Question: Why does the grazing-incidence information depth have a floor that does not depend on wavelength?

I want to read fluorescence from the top of a Ge epitaxial layer, excited with Mo Kα radiation at a grazing angle θ. The depth formula I have is

Λ = λ/(4πB), B² = [√((θ² − θc²)² + 4β²) − (θ² − θc²)]/2.

Well below the critical angle θc, and for weak absorption, it is supposed to become 1/[4√(π r_e n_e)], with no λ left in it. Where does the formula come from, how does λ drop out, and is this limit truly the smallest depth I can reach? A worked number for a layer of this kind would help.

Answer

In short: at θ → 0 the squared normal wavevector inside the layer tends to −4π r_e n_e when absorption vanishes. The factor λ² in the X-ray susceptibility cancels the 1/λ² in k². The field then decays over a length set by the electron density. With absorption present, the depth at θ → 0 lies slightly below this value, by a factor derived in step 5.

Premises and conventions

(a) Fields vary as exp(−iωt), and k = ω/c = 2π/λ is the vacuum wavenumber. The angle θ is measured from the surface.

(b) The layer fills the half-space z > 0, with vacuum above it and a flat interface at z = 0. It is homogeneous, isotropic and nonmagnetic. No Bragg reflection is excited and no wave returns from below.

(c) Its permittivity is ε = 1 − 2δ + 2iβ, with 0 < δ ≪ 1 and 0 < β ≪ 1. To first order in δ and β the refractive index is then √ε = 1 − δ + iβ. I define θc = √(2δ).

(d) Angles are small, so sin θ is replaced by θ.

(e) The fluorescing atoms are uniformly distributed, each emits at a rate proportional to the local |E|², and the escape probability of the emitted photon is the same for all depths that contribute.

Step 1. The normal wavevector in the layer

In a homogeneous medium without free charge, ∇·E = 0, and Maxwell's equations give for each Cartesian component of E

∇²E + εk²E = 0.

The incident wave varies along the surface as exp(ikx cos θ). The boundary conditions must hold at every x, so the wave in the layer has the same x-dependence. Put E ∝ exp(ikx cos θ + iqz) into the wave equation:

q² = εk² − k² cos²θ = k²(sin²θ − 2δ + 2iβ).

With premise (d) and the definition of θc,

q = k√(u + 2iβ), u = θ² − θc².

This holds for every field component, hence for both polarisations.

Step 2. Separating the real and imaginary parts

Write q = k(A + iB) with A and B real. Squaring and comparing parts gives

A² − B² = u, AB = β.

The squared modulus gives a third relation:

(A² + B²)² = (A² − B²)² + 4A²B² = u² + 4β².

Since A² + B² is positive, A² + B² = √(u² + 4β²). Subtracting A² − B² = u and halving,

B² = [√(u² + 4β²) − u]/2.

The wave must decay as z grows, because no source lies at large depth. This selects B > 0, and AB = β > 0 then makes A positive too.

Step 3. From the field to the information depth

Every component of E carries the factor exp(ikAz − kBz). The intensity therefore follows

|E(z)|² = |E(0)|² exp(−2kBz).

It falls to 1/e of its surface value at

Λ = 1/(2kB) = λ/(4πB).

This is the formula in your question. The factor 2 in 2kB comes from squaring the field; the decay length of the amplitude is 2Λ.

By premise (e), the signal from a slice dz is proportional to exp(−z/Λ) dz. The fraction coming from depths less than Λ is

∫₀^Λ exp(−z/Λ) dz / ∫₀^∞ exp(−z/Λ) dz = 1 − 1/e,

and the mean depth of origin is Λ. In this sense Λ is the information depth.

Step 4. What δ and β contain

Let the layer have n_a atoms per volume. Describe the electrons of one atom as oscillators with strengths g_j, resonance frequencies ω_j and damping rates γ_j. Take the field acting on each oscillator to be the mean field E, uniform over the atom. The displacement x_j obeys

d²x_j/dt² + γ_j dx_j/dt + ω_j² x_j = −eE/m.

For the time factor exp(−iωt), the left side is (−ω² − iγ_jω + ω_j²)x_j, so

x_j = (eE/m)/(ω² − ω_j² + iγ_jω).

The polarisation is P = −e n_a Σ g_j x_j, and ε = 1 + P/(ε₀E). Hence

ε = 1 − [n_a e²/(ε₀mω²)] f, f = Σ g_j ω²/(ω² − ω_j² + iγ_jω).

The imaginary part of f is negative, so write f = f₁ − if₂ with f₂ > 0. Now introduce the classical electron radius r_e = e²/(4πε₀mc²). With ω = 2πc/λ,

e²/(ε₀mω²) = 4πr_e c²/ω² = r_e λ²/π.

Comparison with ε = 1 − 2δ + 2iβ gives

2δ = θc² = r_e λ² n_a f₁/π, 2β = r_e λ² n_a f₂/π.

The density that belongs in the final formula is thus the effective electron density

n_e = n_a f₁.

If ω is far above all ω_j and γ_j, each fraction in f tends to 1. Then f₁ tends to Σ g_j = Z, the number of electrons per atom, and n_e becomes the ordinary electron density. Premise (c) requires f₁ > 0.

The critical angle follows as

θc = λ√(r_e n_e/π).

It is proportional to λ as long as f₁ stays constant.

Step 5. The limit and its corrections

First take θ < θc and let β → 0. Then u = −(θc² − θ²) is negative, √(u²) = θc² − θ², and

B² → [(θc² − θ²) + (θc² − θ²)]/2 = θc² − θ².

The sign matters here: for negative u the two terms in the bracket add. The depth becomes

Λ → λ/(4π√(θc² − θ²)).

Now let θ/θc → 0 and insert θc from step 4:

Λ₀ = λ/(4πθc) = λ/[4πλ√(r_e n_e/π)] = 1/[4√(π r_e n_e)].

The wavelength has cancelled. The remaining dependence on λ is that of f₁ inside n_e. Over a wavelength interval in which f₁ is constant, Λ₀ is constant. Near a resonance ω_j the denominator in f changes rapidly with ω, so f₁ changes and Λ₀ changes with it as f₁^(−1/2). This is the meaning of the condition "away from edges".

To see how the limit is approached, use the two ratios

t = θ²/θc², b = β/δ = f₂/f₁.

Since θc² = 2δ, we have 2β = bθc². Dividing B² by θc² turns the depth formula into

Λ = Λ₀ / √{[√((1 − t)² + b²) + 1 − t]/2}.

Expand for small t and b. The inner root is 1 − t + b²/2 to the order needed. The curly bracket is therefore 1 − t + b²/4, and its inverse square root gives

Λ = Λ₀(1 + t/2 − b²/8 + …).

A finite angle lengthens the depth. Absorption shortens it, and does so in second order in b.

Is Λ₀ the smallest depth?

Differentiate B² with respect to u:

d(B²)/du = [u/√(u² + 4β²) − 1]/2 = −B²/√(u² + 4β²).

This is negative for β > 0. Since u grows with θ, B falls and Λ rises as θ increases. At a given wavelength, the lower bound of Λ is therefore its limit at θ → 0. Setting t = 0 gives

Λ(θ → 0) = Λ₀ √{2/[1 + √(1 + b²)]}.

For b > 0 this is smaller than Λ₀. So Λ₀ is the floor in the limit of vanishing absorption, and the actual floor sits below it by the factor shown. That factor contains b = f₂/f₁ and no explicit λ. The actual floor is therefore also independent of wavelength wherever both f₁ and f₂ are constant.

The signal disappears as this floor is approached. For an electric field parallel to the surface, continuity of E and ∂E/∂z gives 1 + r = τ and θ(1 − r) = (A + iB)τ, where r and τ are the reflected and transmitted amplitudes. Eliminating r,

τ = 2θ/(θ + A + iB).

For β → 0 and θ < θc, A = 0 and B² = θc² − θ², so

|τ|² = 4θ²/[θ² + (θc² − θ²)] = 4θ²/θc².

The surface intensity goes to zero as θ², while its decay length stays finite. The floor is thus a limit θ → 0, to be approached from nonzero angles.

Two checks of the depth formula

At θ = θc, u = 0 and B² = β. The depth is

Λ(θc) = λ/(4π√β).

Here absorption alone limits the depth, and the result diverges for β → 0.

Above the critical angle, with β ≪ u, the root expands as √(u² + 4β²) = u + 2β²/u + …. The terms u cancel, leaving B = β/√u. For θc ≪ θ ≪ 1 this becomes B = β/θ, so

Λ = λθ/(4πβ) = θ/μ, μ = 4πβ/λ.

This is ordinary exponential absorption with coefficient μ: a ray inclined by θ travels a path z/θ to reach depth z. The same formula therefore describes absorption above θc and an evanescent field below it.

Why the wavelength drops out

Combine steps 1 and 4 at β → 0 and θ → 0:

q² = −k²θc² = −(4π²/λ²)(r_e λ² n_e/π) = −4π r_e n_e.

A shorter wavelength makes k larger and weakens the electrons' response in such a way that the product k²θc² stays fixed. The amplitude decays as exp(−z√(4π r_e n_e)), the intensity with twice that rate, and 1/(2√(4π r_e n_e)) is again Λ₀.

Numerical illustration: a model for the Ge layer at Mo Kα

I use a model layer with these assumed parameters: a cubic cell with edge 0.57 nm holding 8 atoms, f₁ = 32 for each atom, β = 2 × 10⁻⁷, and a photon energy of 17.5 keV standing for the Mo Kα line. The results belong to this model. They are not measured values of germanium.

The wavelength is λ = hc/(photon energy) = 0.0708 nm. The effective electron density is

n_e = 8f₁/(cell edge)³ = 1380 nm⁻³.

The critical angle and the absorption ratio follow:

θc = λ√(r_e n_e/π) = 2.49 mrad,
δ = θc²/2 = 3.11 × 10⁻⁶,
b = β/δ = 0.0643.

The limit without absorption is

Λ₀ = 1/[4√(π r_e n_e)] = 2.26 nm.

The full formula, with the assumed β, gives:

θ → 0: Λ = 2.259 nm
θ = θc/2: Λ = 2.61 nm
θ = θc: Λ = 12.6 nm
θ = 2θc: Λ = 122 nm

At θ → 0 the depth lies 0.052 percent below Λ₀, the shift caused by absorption. If the photon energy of the model is doubled at fixed f₁ and f₂, then θc is halved, b is unchanged, and the depth at θ → 0 remains 2.259 nm.

Both curves of Λ against θ start from the same floor, close to Λ₀, and each rises steeply around its own critical angle: 2.49 mrad at 17.5 keV and 1.25 mrad at 35 keV. They follow the full formula for the model layer with f₁ and f₂ held fixed, so that β is 2 × 10⁻⁷ at the lower energy and a quarter of this at the higher one.

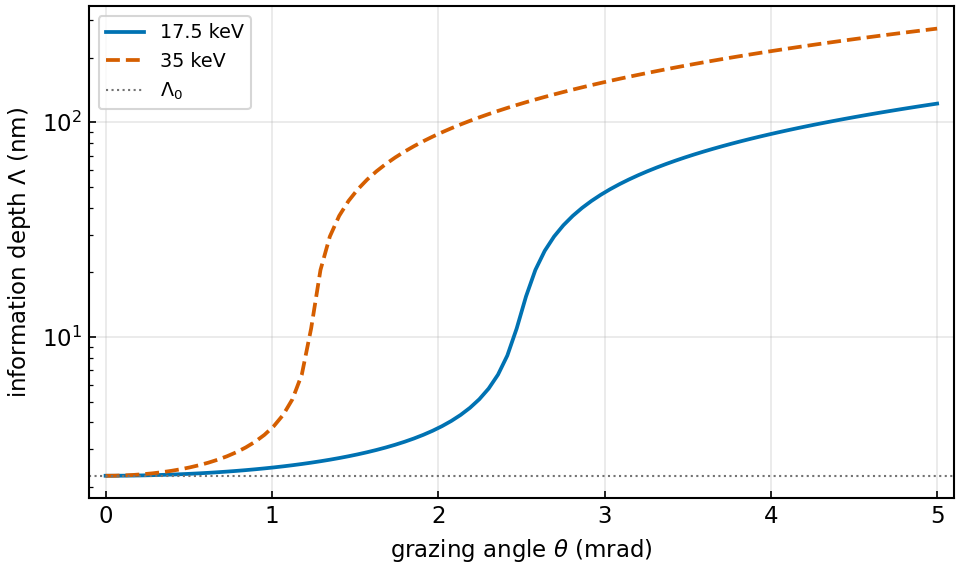

